MONOLAYER HEXAGONAL BN: MARGIN COMMENTS ON THE π BANDS OF THE HONEYCOMB

1. “Consider the π bands alone.”

The premises first. The model layer is flat and periodic. Boron and nitrogen alternate on a honeycomb with bond length d, and each atom carries one s and three p valence orbitals, all real. Electrons move independently in a Hamiltonian H that is unchanged by the mirror M: z → −z through the layer. Spin enters as a factor of two in the filling.

Under M the orbitals s, p_x and p_y are even and p_z is odd. For an even orbital g on any atom and a p_z orbital on any atom,

⟨g|H|p_z⟩ = ⟨Mg|H|Mp_z⟩ = −⟨g|H|p_z⟩,

so this element is zero. The same line with H replaced by 1 removes the overlap. The p_z orbitals therefore form a closed problem, with one orbital per atom and two per cell.

2. “The hopping is V_ppπ.”

The two-centre premise says that the matrix element between two atoms has the symmetry of their bond axis: any rotation about the axis and any reflection in a plane containing it. Let n be the unit vector along the bond. A p orbital transforms as a vector, so the orbital p_u pointing along a unit vector u splits into a part u·n along the bond (σ) and a part perpendicular to it (π).

A rotation by π about the bond reverses the π orbitals and keeps the σ orbital, so mixed σ–π elements vanish. A reflection in a plane containing the bond and one π orbital reverses the other π orbital, so elements between perpendicular π orbitals vanish. A rotation by π/2 makes the two remaining π elements equal. Hence

⟨p_u|H|p_w⟩ = (u·n)(w·n) V_ppσ + [u·w − (u·n)(w·n)] V_ppπ.

For u = w = z this is n_z² V_ppσ + (1 − n_z²) V_ppπ. In a flat layer n_z = 0, so each nearest-neighbour bond contributes

t = V_ppπ.

The overlap obeys the same argument and gives one number s = S_ppπ per bond. Both p_z orbitals have their positive lobe on the same side of the layer. Hopping and overlap beyond nearest neighbours are set to zero.

3. “The Bloch sum gives f(k).”

Place the three nitrogen neighbours of a boron atom at

δ₀ = d(0, 1), δ₁ = d(−√3/2, −1/2), δ₂ = d(√3/2, −1/2).

The lattice vectors are differences of these:

a₁ = δ₀ − δ₁ = d(√3/2, 3/2), a₂ = δ₀ − δ₂ = d(−√3/2, 3/2).

For N_c cells define the Bloch sums with the phase taken at the atom itself:

|k,B⟩ = N_c^(−1/2) Σ_r exp(ik·r) |r⟩, r over boron sites,
|k,N⟩ = N_c^(−1/2) Σ_r′ exp(ik·r′) |r′⟩, r′ over nitrogen sites.

In ⟨k,B|H|k,N⟩ each boron site r meets r′ = r + δ_j with phase exp(ik·δ_j). All N_c boron sites contribute equally, which cancels the prefactor 1/N_c. The element is t f(k), with

f(k) = exp(ik·δ₀) + exp(ik·δ₁) + exp(ik·δ₂).

A second convention takes the phase at the cell origin. It replaces f by exp(−ik·δ₀) f = 1 + exp(−ik·a₁) + exp(−ik·a₂). The modulus is the same, and the energies below depend on f through |f| alone.

4. “|f|² contains three cosines.”

Multiply f by its conjugate. The three diagonal products give 3. Each pair j ≠ l gives two conjugate phases, which add to 2cos[k·(δ_j − δ_l)]. The differences are a₁, a₂ and δ₂ − δ₁ = a₁ − a₂, so

|f|² = 3 + 2cos(k·a₁) + 2cos(k·a₂) + 2cos[k·(a₁ − a₂)].

As a sum of three unit phases, f satisfies |f| ≤ 3, and k = 0 reaches this bound.

5. “Diagonalise the two-by-two matrix.”

Let the site energies be e + D on boron and e − D on nitrogen, with D > 0. Take s = 0 for now. The condition for an eigenvalue E is

(e + D − E)(e − D − E) − t²|f|² = 0.

The first product equals (E − e)² − D², hence

E = e ± √(D² + t²|f|²).

With energies measured from e this is E = ±√(D² + t²|f|²). The sign of t has dropped out.

6. “The gap is 2D and sits at K.”

The square root is smallest where |f| is smallest, so the zeros of f are needed. In the second convention, f = 0 reads 1 + u + w = 0 with |u| = |w| = 1. From w = −1 − u follows 1 = |w|² = 2 + 2 Re u, so Re u = −1/2. By exchange Re w = −1/2, and the imaginary parts of u and w must cancel. The phases k·a₁ and k·a₂ are therefore 2π/3 and −2π/3, or the reverse, up to multiples of 2π. Solving for k gives

K = (4π/(3√3 d), 0) and K′ = −K,

up to reciprocal lattice vectors. The two points are inequivalent, because (K − K′)·a₁ = 4π/3 is not a multiple of 2π.

At K and K′ the matrix is diagonal. The upper state lies on boron with energy e + D, the lower one on nitrogen with energy e − D. The model has two π electrons per cell. With two spins per level they fill the lower band, so the gap between filled and empty π states is

E_gap = 2D.

7. “Expand near K.”

Write k = K + q. The phases exp(iK·δ_j) are 1, ω* and ω, where ω = exp(2πi/3) = −1/2 + i√3/2. Their sum is zero, so the expansion starts with the linear term:

f ≈ i Σ_j (q·δ_j) exp(iK·δ_j)
= id[q_y − (q_y/2)(ω + ω*) + (√3/2) q_x (ω − ω*)].

Insert ω + ω* = −1 and ω − ω* = i√3:

f ≈ id[(3/2)q_y + (3i/2)q_x] = (3d/2)(−q_x + iq_y).

Its modulus is |f| ≈ 3dq/2, independent of direction. At K′ the identity f(−k) = f(k)* gives f ≈ (3d/2)(q_x + iq_y), with the same modulus.

Is the linear term of f enough for a mass, which is a second-order quantity? The quadratic term of f is

−(1/2) Σ_j (q·δ_j)² exp(iK·δ_j) = (3d²/8)(q_x + iq_y)².

In |f|² it first appears multiplied by the linear term, hence at third order. With θ the angle of q from the x axis,

|f|² = (9d²q²/4)[1 − (qd/2) cos 3θ] + O(q⁴).

The second-order part is complete and isotropic. The threefold warping begins one order later.

8. “v is the Dirac velocity and D/v² the mass.”

For D = 0 and s = 0 the bands near K are E − e = ±|t||f| ≈ ±(3|t|d/2)q. Comparison with ±ħvq defines

ħv = 3|t|d/2.

For D > 0 the leading form is E − e = ±√(D² + (ħvq)²). Here v is a parameter of the dispersion. The group velocity of the upper band is

(1/ħ) dE/dq = v · ħvq/√(D² + (ħvq)²),

which vanishes at K and approaches v within this leading form when ħvq ≫ D.

For the mass, use √(D² + y) = D + y/(2D) + O(y²) with y = t²|f|² = (ħvq)² + O(q³). The upper band becomes

E = e + D + ħ²v²q²/(2D) + O(q³).

Equating the quadratic term to ħ²q²/(2m) gives

m = D/v² = 4ħ²D/(9t²d²).

The lower band has the opposite curvature, so its hole mass is the same m.

9. “Overlap spoils the symmetry of the bands.”

Keep s and set D = 0. The problem is now Hc = ESc, where both matrices have the off-diagonal factor f:

H = [[e, tf], [tf*, e]], S = [[1, sf], [sf*, 1]].

Write f = |f| exp(iφ) and try c = (1, ±exp(−iφ)). Direct multiplication gives Hc = (e ± t|f|)c and Sc = (1 ± s|f|)c. Both matrices share these eigenvectors, so

E = (e + t|f|)/(1 + s|f|) and E = (e − t|f|)/(1 − s|f|).

The norm of every state is positive when |s||f| < 1. Since |f| reaches 3, this requires |s| < 1/3, which is assumed from here on.

Near K, expansion to first order in |f| gives E ≈ e ± (t − se)|f|. The velocity is therefore

ħv = 3|t − se|d/2,

and it reduces to 3|t|d/2 when the energy zero is placed at e. The combination t − se is the physical one: moving the energy zero changes H to H + CS with a constant C, which sends e to e + C and t to t + sC, and leaves t − se unchanged.

10. “With both D and s, solve the quadratic.”

The determinant of H − ES vanishes when

(E − e)² − D² − (t − sE)²|f|² = 0.

Collecting powers of E gives

(1 − s²|f|²)E² − 2(e − st|f|²)E + e² − D² − t²|f|² = 0,

with the roots

E = [e − st|f|² ± √(D²(1 − s²|f|²) + (t − se)²|f|²)]/(1 − s²|f|²).

Does the overlap change the gap? Read the left side of the determinant condition as a parabola P(E). It opens upward, because its leading coefficient 1 − s²|f|² is positive. At E = e ± D its value is −[t − s(e ± D)]²|f|² ≤ 0. One root is thus at or above e + D and the other at or below e − D, for every k. At K both bounds are reached. The gap is 2D for every s with |s| < 1/3.

The masses do change. Put E = e + D + η in the determinant condition:

2Dη + η² = [t − s(e + D) − sη]²|f|².

To first order in |f|² this gives η = [t − s(e + D)]²|f|²/(2D). The lower edge follows by replacing D with −D. With |f|² ≈ 9d²q²/4, the electron mass m_c and the hole mass m_v are

m_c = 4ħ²D/(9d²[t − s(e + D)]²),
m_v = 4ħ²D/(9d²[t − s(e − D)]²).

Both formulas require a nonzero bracket, and both return D/v² at s = 0. For e = 0, t < 0 and s > 0 the brackets have moduli |t| + sD and ||t| − sD|. The first is larger, so the electron is lighter than the hole.

11. “Put in numbers.”

Take a model BN monolayer with assumed parameters: bond length d = 0.145 nm, hopping t = −2.5 eV, half-difference of site energies D = 3 eV, and energy zero at e = 0. Start with s = 0. The results belong to this model.

Gap: 2D = 6 eV.
Velocity parameter: ħv = 3|t|d/2 = 0.544 eV nm, so v = 8.26 × 10⁵ m/s.
Mass: m = D/v² = 0.773 electron masses, for electrons and holes alike.

Test the mass against the full band at a distance q = 0.5 nm⁻¹ from K towards k = 0. On this line k_y = 0 and f = 1 + 2cos(√3 k_x d/2). The full band lies 12.7 meV above its edge, and ħ²q²/(2m) gives 12.3 meV. This direction has cos 3θ = −1, so comment 7 supplies the factor 1 + qd/2. It raises the parabolic value to 12.8 meV, which agrees with the full band within 1 percent.

Now add an assumed overlap s = 0.1 at the same t, D and e. The gap remains 6 eV. The masses separate into m_c = 0.616 and m_v = 0.998 electron masses, one below and one above the value without overlap.

Comment 10, the quadratic with both D and s, is plotted here along k_y = 0 from k = 0 through K, for s = 0 and s = 0.1, with d = 0.145 nm, t = −2.5 eV, D = 3 eV and e = 0 held fixed. The bands with and without overlap meet at K, where the gap stays 6 eV. Away from K the overlap raises both bands, and at k = 0 it lifts the upper one more than the lower one.

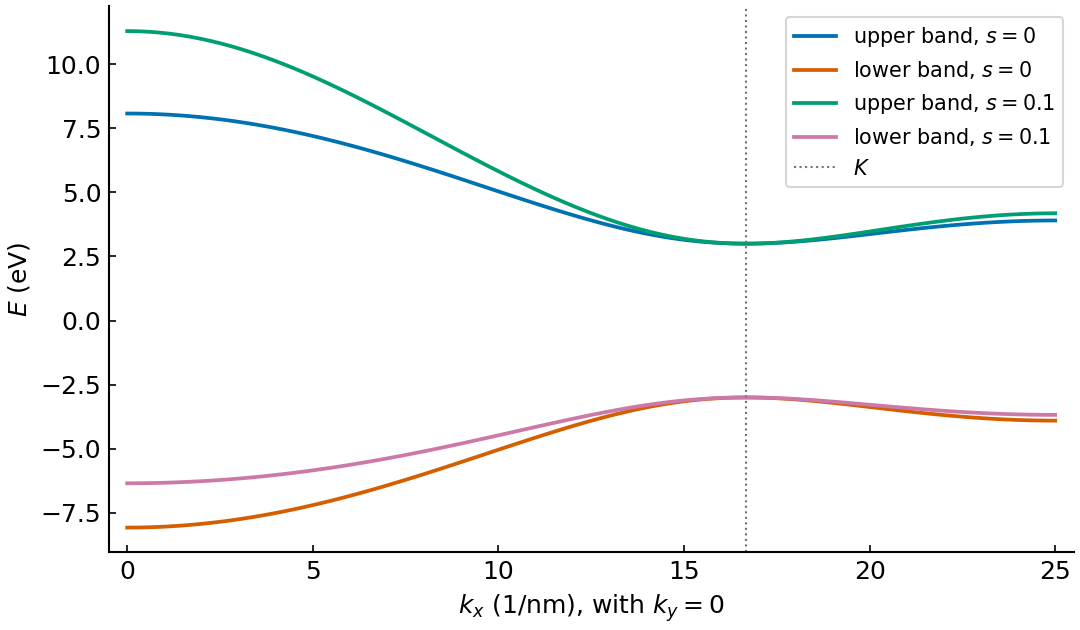

